SPREADING PRESSURE OF MOLECULAR AND DISSOCIATIVE LANGMUIR LAYERS

1. Result

Π = γ₀ − γ is the spreading pressure: the surface free energy γ₀ of the bare solid minus the value γ under the adsorbed layer. With Nₛ sites per area and a fraction θ of them occupied:

  both layers:   Π = −Nₛ kT ln(1 − θ)
  molecular:     Π = Nₛ kT ln(1 + K p)
  dissociative:  Π = Nₛ kT ln(1 + √(K_D p))

K and K_D are adsorption constants in units of inverse pressure. K_D is defined by θ/(1 − θ) = √(K_D p). Section 5 connects it to the equilibrium constant of the dissociation.

2. Premises and conventions

(a) The gas is ideal, at temperature T and pressure p. Its chemical potential per molecule is μ = μ°(T) + kT ln(p/p°), where k is the Boltzmann constant and p° the standard pressure.
(b) The solid is inert. Its bulk state, area A, strain and number of sites M = Nₛ A do not depend on p.
(c) A site holds at most one particle. Particles on different sites do not interact.
(d) The layer has no volume of its own, so the surface excess of gas molecules equals the adsorbed amount.
(e) M is large. Results hold to leading order in M, which permits Stirling's formula ln n! = n ln n − n.
(f) The layer is in equilibrium with the gas.

N is the number of gas molecules taken up, whether they stay whole or split. Γ = N/A is this number per area. F is the Helmholtz free energy of the surface including the layer, and F₀ that of the bare surface.

The surface free energy γ is the grand potential per area:

  γ = Ω/A,  Ω = F − μN.

This is the potential that belongs to a surface exchanging molecules with a gas at given μ.

3. Gibbs equation and the pressure integral

At constant T and A, equilibrium with the gas requires ∂F/∂N = μ. Hence dF = μ dN, and

  dΩ = dF − μ dN − N dμ = −N dμ.

Division by A gives the Gibbs equation at constant temperature:

  dγ = −Γ dμ,  so  dΠ = Γ dμ.

From (a), dμ = kT dp/p. The layer is empty at p → 0, where γ = γ₀ and Π = 0. Integration from there gives

  Π(p) = kT ∫₀ᵖ Γ(p′) dp′/p′.      (1)

Γ counts gas molecules, because μ is the chemical potential of a gas molecule. The integral converges at its lower limit if Γ vanishes as a positive power of p′. Both isotherms below do so.

4. Molecular layer

Isotherm. N whole molecules occupy N of the M sites, so θ = N/M. The number of arrangements is

  W = M!/[N! (M − N)!].

Let f(T) be the free energy of one molecule held on a given site. Then F = F₀ + N f − kT ln W. Stirling's formula gives

  −ln W = M [θ ln θ + (1 − θ) ln(1 − θ)].

Differentiation with respect to N = Mθ yields

  ∂F/∂N = f + kT ln[θ/(1 − θ)].

Setting this equal to μ from (a) gives

  θ/(1 − θ) = K p,  K = (1/p°) exp[(μ° − f)/kT],
  θ = K p/(1 + K p).

Spreading pressure. Each occupied site represents one gas molecule, so Γ = Nₛ θ. Equation (1) becomes

  Π = Nₛ kT ∫₀ᵖ K dp′/(1 + K p′) = Nₛ kT ln(1 + K p).

The isotherm gives 1 − θ = 1/(1 + K p), so that ln(1 + K p) = −ln(1 − θ). Therefore

  Π = −Nₛ kT ln(1 − θ).

5. Dissociative layer

Reaction. With * for an empty site, ammonia splits according to

  NH₃(gas) + 2 * ⇌ NH₂* + H*.

Further premises for this layer: every adsorbed molecule splits; each fragment takes one site; all sites are equivalent and accept either fragment; the fragments are distributed independently of their original partners; and no other reaction supplies or removes fragments.

Isotherm. N adsorbed molecules give N fragments NH₂ and N fragments H. They fill 2N sites, so θ = 2N/M. The number of arrangements is

  W = M!/[N! N! (M − 2N)!].

With f₁ and f₂ for the free energies of the two fragments on given sites,

  F = F₀ + N(f₁ + f₂) − kT ln W,
  −ln W = 2N ln(N/M) + (M − 2N) ln[(M − 2N)/M]
        = M [θ ln(θ/2) + (1 − θ) ln(1 − θ)].

Since dθ/dN = 2/M, differentiation gives

  ∂F/∂N = f₁ + f₂ + 2kT ln[(θ/2)/(1 − θ)].

Setting this equal to μ gives the mass-action law

  (θ/2)²/(1 − θ)² = Q p,  Q = (1/p°) exp[(μ° − f₁ − f₂)/kT].

Both coverages on the left are θ/2, because the fragments are equally numerous. The positive root is

  θ/(1 − θ) = 2√(Q p) = √(K_D p),  K_D = 4Q,
  θ = √(K_D p)/(1 + √(K_D p)).

Meaning of K_D. The factor 4 comes from two different fragments sharing one set of sites. Two other cases have K_D = Q:

– Identical fragments on one set of sites. Here W = M!/[(2N)! (M − 2N)!].
– Different fragments on separate sets of M/2 sites each. Here W = {(M/2)!/[N! (M/2 − N)!]}².

In both, −ln W = M [θ ln θ + (1 − θ) ln(1 − θ)] with θ = 2N/M. The derivative with respect to N is then 2 ln[θ/(1 − θ)], and mass action reads θ²/(1 − θ)² = Q p, where Q contains the free energies of the two fragments concerned. The isotherm in terms of K_D is the same in all three cases.

Spreading pressure. Two occupied sites represent one gas molecule, so

  Γ = Nₛ θ/2.

Equation (1) becomes

  Π = (Nₛ kT/2) ∫₀ᵖ [√(K_D p′)/(1 + √(K_D p′))] dp′/p′.

Substitute x = √(K_D p′). Then p′ = x²/K_D and dp′/p′ = 2 dx/x. The factor 2 cancels the 1/2 from the molecule count:

  Π = Nₛ kT ∫ dx/(1 + x), from x = 0 to x = √(K_D p),
  Π = Nₛ kT ln(1 + √(K_D p)).

The isotherm gives 1 − θ = 1/(1 + √(K_D p)), hence again

  Π = −Nₛ kT ln(1 − θ).

If Γ were set to Nₛ θ here, fragments would be counted as gas molecules and Π would come out twice as large.

6. Second route: the grand potential itself

The result also follows without the pressure integral, from ΠA = −(Ω − F₀) = −(F − F₀ − μN).

Molecular layer. Insert F and μ from section 4. The terms in f cancel, leaving

  (Ω − F₀)/(M kT) = θ ln θ + (1 − θ) ln(1 − θ) − θ ln[θ/(1 − θ)]
                  = ln(1 − θ).

Dissociative layer. Insert F and μ from section 5, with N = Mθ/2. The terms in f₁ + f₂ cancel, leaving

  (Ω − F₀)/(M kT) = θ ln(θ/2) + (1 − θ) ln(1 − θ) − θ ln[(θ/2)/(1 − θ)]
                  = ln(1 − θ).

Multiplication by −M kT/A = −Nₛ kT gives the same Π(θ) for both layers. The terms that distinguish the fragments cancel; what remains depends on the fraction of empty sites.

7. Consequences

Sign. For 0 < θ < 1, ln(1 − θ) is negative, so Π > 0. Adsorption lowers γ.

Which free energy is lowered. From Ω = F − μN,

  (F − F₀)/A = Γμ − Π.

The Helmholtz free energy per area thus changes by a different amount. Π is the lowering of the grand potential per area.

Dilute layer. For θ → 0, −ln(1 − θ) → θ. Hence

  molecular:     Π → Nₛ θ kT = Γ kT,
  dissociative:  Π → Nₛ θ kT = 2Γ kT.

Each is the two-dimensional ideal-gas law for the particles on the surface. A split molecule contributes two particles.

Pressure dependence. The Gibbs equation gives ∂Π/∂ln p = Γ kT. Near full coverage this slope tends to Nₛ kT for the molecular layer and to Nₛ kT/2 for the dissociative one. Π therefore keeps growing with ln p although θ stays below 1.

Equal spreading pressures. On surfaces with the same Nₛ and T, the two layers have equal Π when K p = √(K_D p). The nonzero solution is

  p× = K_D/K².

Below p× the dissociative layer has the larger Π, because √(K_D p) > K p there. Above p× the molecular layer has the larger Π. At p× the coverages are equal too, but the dissociative layer contains half as many NH₃ units.

8. Numerical illustration: NH₃ on a model SiO₂ surface

Two alternative layers are compared at T = 350 K and p = 100 Pa. In one, all adsorbed NH₃ stays whole; in the other, all of it splits into NH₂ and H on one set of equivalent sites. The parameters are assumed, so the results belong to the model:

  site density             Nₛ = 5 nm⁻² (assumed)
  molecular constant       K = 0.02 Pa⁻¹ (assumed)
  mass-action constant     Q = 0.04 Pa⁻¹ (assumed)

The common prefactor is Nₛ kT = 0.0242 J/m². The second layer has K_D = 4Q = 0.160 Pa⁻¹.

Molecular layer:
  K p = 2
  θ = 0.667
  Γ = Nₛ θ = 3.33 NH₃ per nm²
  Π = Nₛ kT ln(1 + K p) = 0.0265 J/m²

Dissociative layer:
  √(K_D p) = 4
  θ = 0.800
  Γ = Nₛ θ/2 = 2 NH₃ per nm²
  Π = Nₛ kT ln(1 + √(K_D p)) = 0.0389 J/m²

The dissociative layer holds fewer NH₃ units per area, yet it lowers the surface free energy more. Its occupied fraction θ is larger, and Π depends on θ alone at fixed Nₛ and T.

The two spreading pressures become equal at p× = K_D/K² = 400 Pa, where both amount to 0.0531 J/m².

The dissociative curve lies above the molecular one up to p× and below it at higher pressures, where the molecular curve climbs more steeply. Plotted is Π against p on a logarithmic pressure axis for both layers, with T = 350 K, Nₛ = 5 nm⁻², K = 0.02 Pa⁻¹ and Q = 0.04 Pa⁻¹ held fixed.

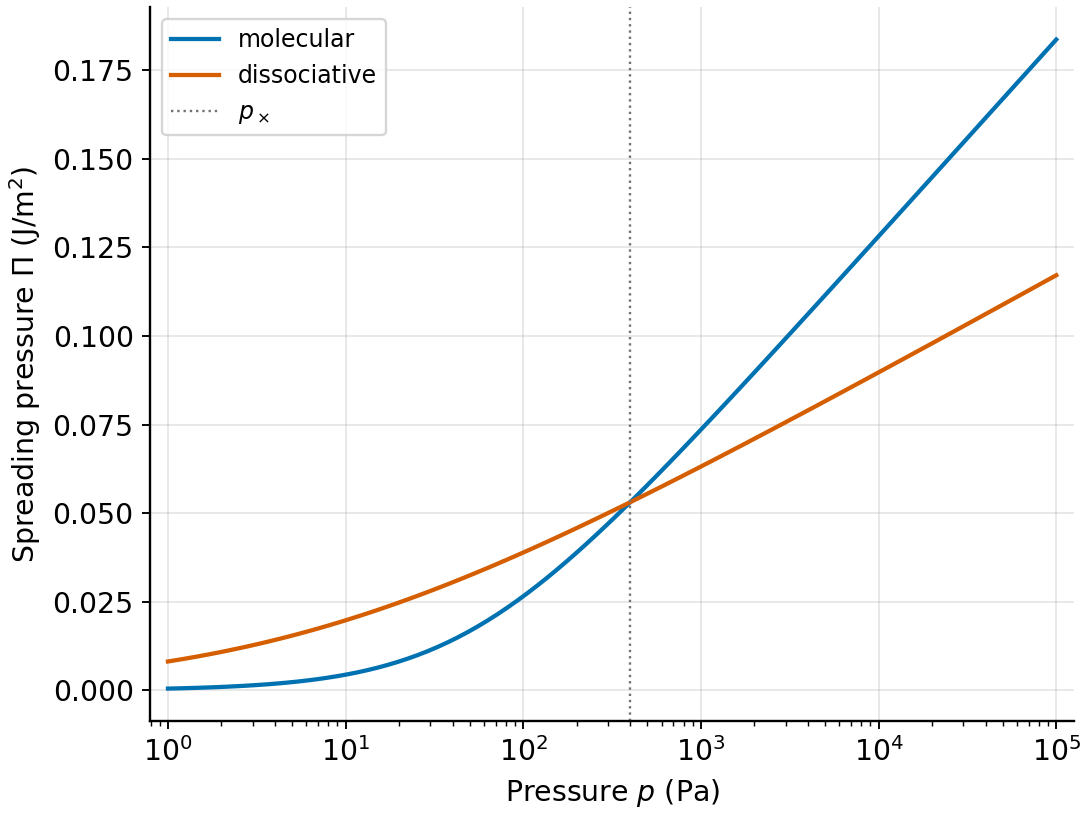

